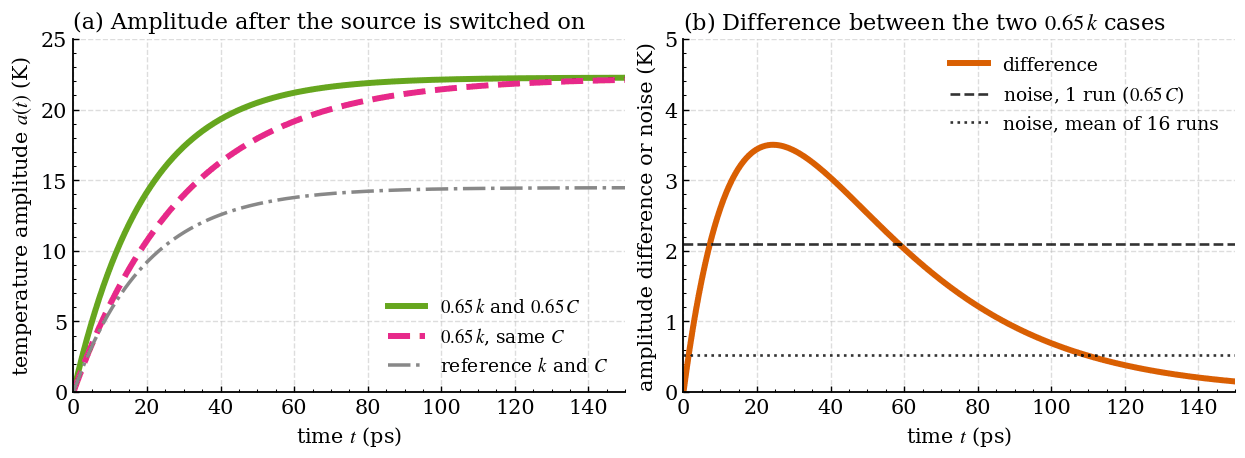

Hi Nalini,

My recommendation is 16 independent runs, with the decision taken at the time where the orange curve in (b) peaks.

The question is what to conclude if your glass model conducts at 0.65 of the reference $k$. Either the vibrations store less heat (lower heat capacity $C$, unchanged diffusivity $k/C$), or they store the same heat and pass it on less effectively. The steady state can't decide: the green and magenta curves in (a) end on the same plateau, because once heating and conduction balance, $C$ drops out.

The start does depend on $C$. Before much heat has flowed, the amplitude rises at a rate set by source power divided by $C$. That is why magenta leaves the origin together with grey, although their conductivities differ, while green climbs faster.

The steepest part is still a poor place to measure, since the curves have hardly separated. At the orange peak they are 3.5 K apart. One run has 2.1 K of thermal noise, so the mean of 16 has $2.1/\sqrt{16}\approx0.5$ K, and the gap is about seven times the noise.

**The plan**

1. Take 16 equilibrium starting states at 300 K, at least 100 ps apart. Neighbouring frames of one run won't replace them, because the fluctuations last for tens of picoseconds.
2. Switch on the sinusoidal source and record the temperature amplitude for 150 ps.
3. Check the late plateau first. It should be near 22 K; otherwise $k$ isn't 0.65 of the reference and the next step needs a new threshold.
4. Go back to the time of the orange peak and average the 16 amplitudes. Well above 14 K means lower $C$; well below means the same $C$. The threshold is halfway between green and magenta at that time, more than three standard errors from either. A mean close to 14 K would suggest that both changes contribute.

Two things to settle before you book the computer time. The model must allow $C$ to fall, as quantum statistics does; ordinary classical dynamics keeps it near $3k_B$ per atom. And don't obtain the temperature by dividing the energy by an assumed $C$, which would build the answer into the data. Use a thermometer calibrated in equilibrium, and add runs if it brings noise of its own.

The curves come from the Fourier heat equation with rough silica-like values, for a 20 nm wave in a 320 nm³ cell. If you change the cell or the source, redraw them before fixing the time and the threshold.

Best,
Tomasz